## Appendix: Relaxation of an arsenic pile-up in an inert anneal

### Model and conventions

Dry oxidation has left a pile-up of arsenic in the silicon under the oxide. The wafer is then annealed in argon at 1100 °C. Depth $x$ is measured from the oxide–silicon interface into the silicon, and $t$ from the start of the argon anneal. The premises are that the interface stays at rest, that no arsenic crosses it or is trapped at it, that the diffusivity $D$ is constant, and that the silicon is a half-space with concentration $C_b$ far from the surface:

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad \left.\frac{\partial C}{\partial x}\right|_{x=0}=0,\qquad C(\infty,t)=C_b .$$

The missing dose per area is

$$M=\int_0^\infty g(x)\,dx,\qquad g(x)=C_b-C(x,0).$$

It is positive for a dip and negative for a pile-up. The initial profile is modelled as

$$C(x,0)=C_b+A\,e^{-x/\lambda},\qquad M=-A\lambda. \tag{1}$$

All material parameters are assumed: $D$ = 2 × 10⁻¹⁴ cm$^{2}$ s$^{-1}$, $C_b$ = 10¹⁸ cm$^{-3}$, $A$ = 3 × 10¹⁸ cm$^{-3}$ and $\lambda$ = 50 nm. The numbers below are therefore results of this model. The excess dose is $A\lambda$ = 1.50 × 10¹³ cm$^{-2}$, and the initial surface concentration is $C_b+A$ = 4.00 × 10¹⁸ cm$^{-3}$.

The quantity sought is the surface concentration $C_s=C(0,t)$ after 60 s.

### A wrong attempt

**This attempt is wrong, and so is its answer.**

No arsenic leaves the silicon, so the excess dose $A\lambda$ is conserved. Treat this dose as if it had started in the plane $x=0$. A dose released at a reflecting surface spreads as a half-Gaussian, whose surface value is the dose divided by $\sqrt{\pi Dt}$. Hence

$$C_s=C_b-\frac{M}{\sqrt{\pi Dt}}=C_b+\frac{A\lambda}{\sqrt{\pi Dt}}. \tag{2}$$

With $t$ = 60 s this gives $C_s$ = 8.73 × 10¹⁸ cm$^{-3}$. **(Wrong answer.)**

### The symptom

The answer lies above the initial surface concentration, which is the highest concentration anywhere in the initial profile. Diffusion under the stated premises cannot produce such a value. To see this, extend $C(x,0)$ to negative $x$ as an even function. The Gaussian solution on the whole line then stays even, so its slope at $x=0$ vanishes as required. At the surface the two halves contribute equally:

$$C_s=\frac{1}{\sqrt{\pi Dt}}\int_0^\infty C(x,0)\,e^{-x^2/4Dt}\,dx. \tag{3}$$

The weight $e^{-x^2/4Dt}/\sqrt{\pi Dt}$ is positive and integrates to 1 over $x>0$. Thus $C_s$ is a weighted mean of the initial concentrations and lies between their lowest and highest values. For the pile-up this means $C_b\le C_s\le C_b+A$. Equation (2) breaks the upper limit whenever

$$t<t^*=\frac{\lambda^2}{\pi D},$$

which is 398 s here.

For a dip the same slip shows itself as a negative concentration. Take the model dip $C(x,0)=C_b(1-e^{-x/\lambda})$, with the same $C_b$, $\lambda$ and $D$. Its missing dose is $M=C_b\lambda$, and the first form of (2) gives $C_b(1-\lambda/\sqrt{\pi Dt})$. This is negative for $t<t^*$, and at 60 s it equals −1.58 × 10¹⁸ cm$^{-3}$.

### The faulty line

The fault is the sentence "Treat this dose as if it had started in the plane $x=0$." Subtracting (3) from $C_b$ gives

$$C_b-C_s=\frac{1}{\sqrt{\pi Dt}}\int_0^\infty g(x)\,e^{-x^2/4Dt}\,dx. \tag{4}$$

Placing the whole dose at $x=0$ replaces the exponential in (4) by 1 at every depth. That requires $\sqrt{Dt}$ to be much larger than the depth of the pile-up. After 60 s, however, $\sqrt{Dt}$ is 11.0 nm, which is less than $\lambda$. At $x=\lambda$ the exponential is 0.00547, so arsenic from that depth contributes far less to the surface than the attempt assumes.

### The mended derivation

Keep the exponential and insert $g(x)=-A\,e^{-x/\lambda}$ in (4). With $s=\sqrt{Dt}/\lambda$, completing the square gives

$$\frac{x^2}{4Dt}+\frac{x}{\lambda}=\left(\frac{x}{2\sqrt{Dt}}+s\right)^2-s^2 .$$

The substitution $z=x/(2\sqrt{Dt})+s$ turns the integral into a complementary error function:

$$\int_0^\infty e^{-x/\lambda-x^2/4Dt}\,dx=2\sqrt{Dt}\,e^{s^2}\int_s^\infty e^{-z^2}dz=\sqrt{\pi Dt}\;e^{s^2}\operatorname{erfc}(s).$$

Therefore

$$\boxed{C_s=C_b+A\,e^{s^2}\operatorname{erfc}(s),\qquad s=\frac{\sqrt{Dt}}{\lambda}} \tag{5}$$

At $t=0$ this returns $C_b+A$. After 60 s it gives $C_s$ = 3.38 × 10¹⁸ cm$^{-3}$, which lies within the limits set by (3). For the model dip, the same integral gives $C_b[1-e^{s^2}\operatorname{erfc}(s)]$, or 2.06 × 10¹⁷ cm$^{-3}$ at that time, a positive value.

**When the short formula holds.** For $y\ge 0$, $0\le 1-e^{-y}\le y$. Applied to (4) with $y=x^2/4Dt$, this bounds the error of the first form of (2) for any initial profile with a finite second moment:

$$\left|\,C_s-C_b+\frac{M}{\sqrt{\pi Dt}}\,\right|\le\frac{1}{4Dt\sqrt{\pi Dt}}\int_0^\infty x^2\,|g(x)|\,dx. \tag{6}$$

For $M\ne0$, define a depth $\ell$ by $\ell^2=\int_0^\infty x^2|g|\,dx\,/\,|M|$. The error is then at most the fraction $\ell^2/4Dt$ of the term $|M|/\sqrt{\pi Dt}$. Hence

$$C_s\simeq C_b-\frac{M}{\sqrt{\pi Dt}}\qquad\text{for}\qquad 4Dt\gg\ell^2 ,$$

which describes the recovery of a dip for $M>0$ and the decay of a pile-up for $M<0$.

For the exponential pile-up, $\int_0^\infty x^2|g|\,dx=2\lambda^3A$, so $\ell^2=2\lambda^2$. Equation (2) then overstates the surface excess by at most the fraction $\lambda^2/2Dt$ of its own value. To keep this bound at or below 5%, the anneal must last at least 12500 s.

### The size of the error

The table compares (2) with (5) for the assumed arsenic pile-up at 1100 °C. The last column is the excess $C_s-C_b$ from (2) divided by that from (5).

| $t$ (s) | $\sqrt{Dt}/\lambda$ | $C_s$ (cm$^{-3}$) from (2) | $C_s$ (cm$^{-3}$) from (5) | Ratio of excesses |
|---|---|---|---|---|
| 60 | 0.219 | 8.73 × 10¹⁸ | 3.38 × 10¹⁸ | 3.24 |
| 398 | 0.564 | 4.00 × 10¹⁸ | 2.75 × 10¹⁸ | 1.71 |
| 14400 | 3.39 | 1.50 × 10¹⁸ | 1.48 × 10¹⁸ | 1.04 |

After 60 s the wrong answer is too high by 5.34 × 10¹⁸ cm$^{-3}$. It also has the wrong direction of change: it puts the surface above its initial concentration, whereas (5) puts it 6.18 × 10¹⁷ cm$^{-3}$ below.

The middle row is the time $t^*$, at which (2) returns exactly the initial surface concentration and the symptom disappears. The excess is still overstated by the factor 1.71, so a value within the physical limits does not by itself justify the short formula. The test is the ratio $\ell^2/4Dt$. At 14400 s it equals 0.0434, and the short formula overstates the excess by 3.87% of its own value, within the bound (6).

The short formula (2) falls steeply from above the upper limit $C_b+A$, crosses it at $t^*$ and approaches the full result (5) only in long anneals, while (5) stays between $C_b$ and $C_b+A$ throughout. Plotted is the surface concentration of the pile-up against the anneal time, with $D$ = 2 × 10⁻¹⁴ cm$^{2}$ s$^{-1}$, $C_b$ = 10¹⁸ cm$^{-3}$, $A$ = 3 × 10¹⁸ cm$^{-3}$ and $\lambda$ = 50 nm held fixed.

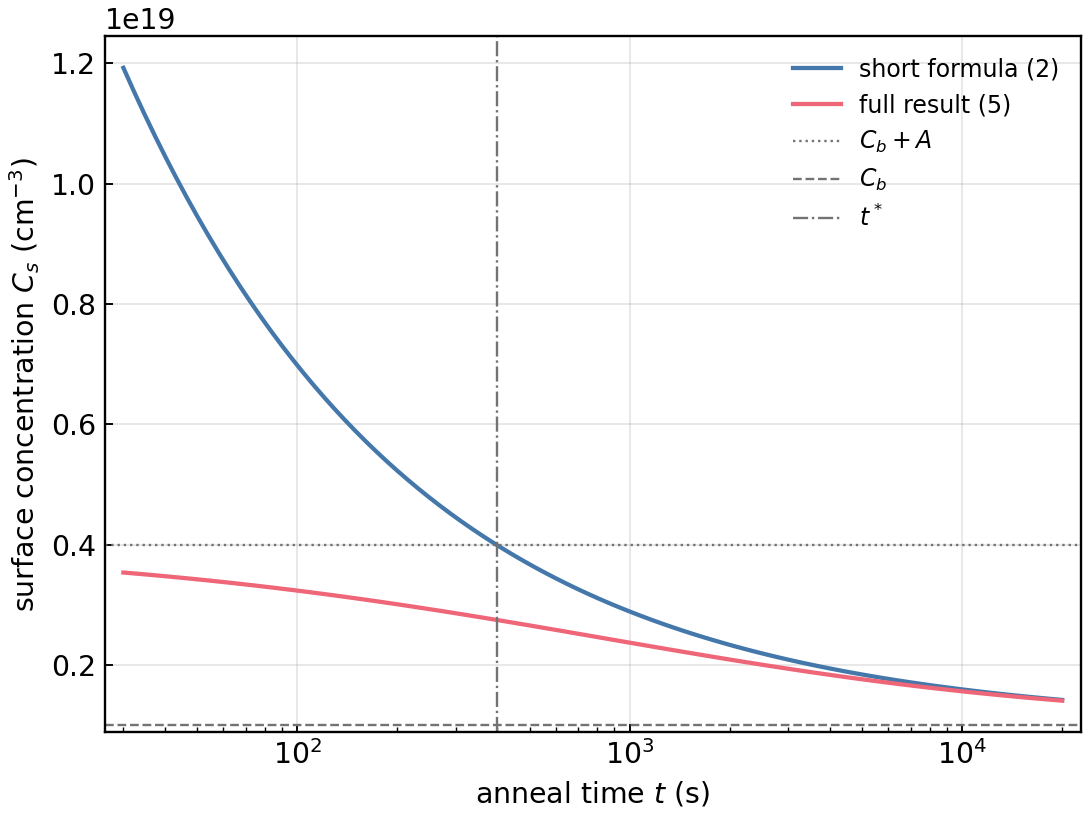

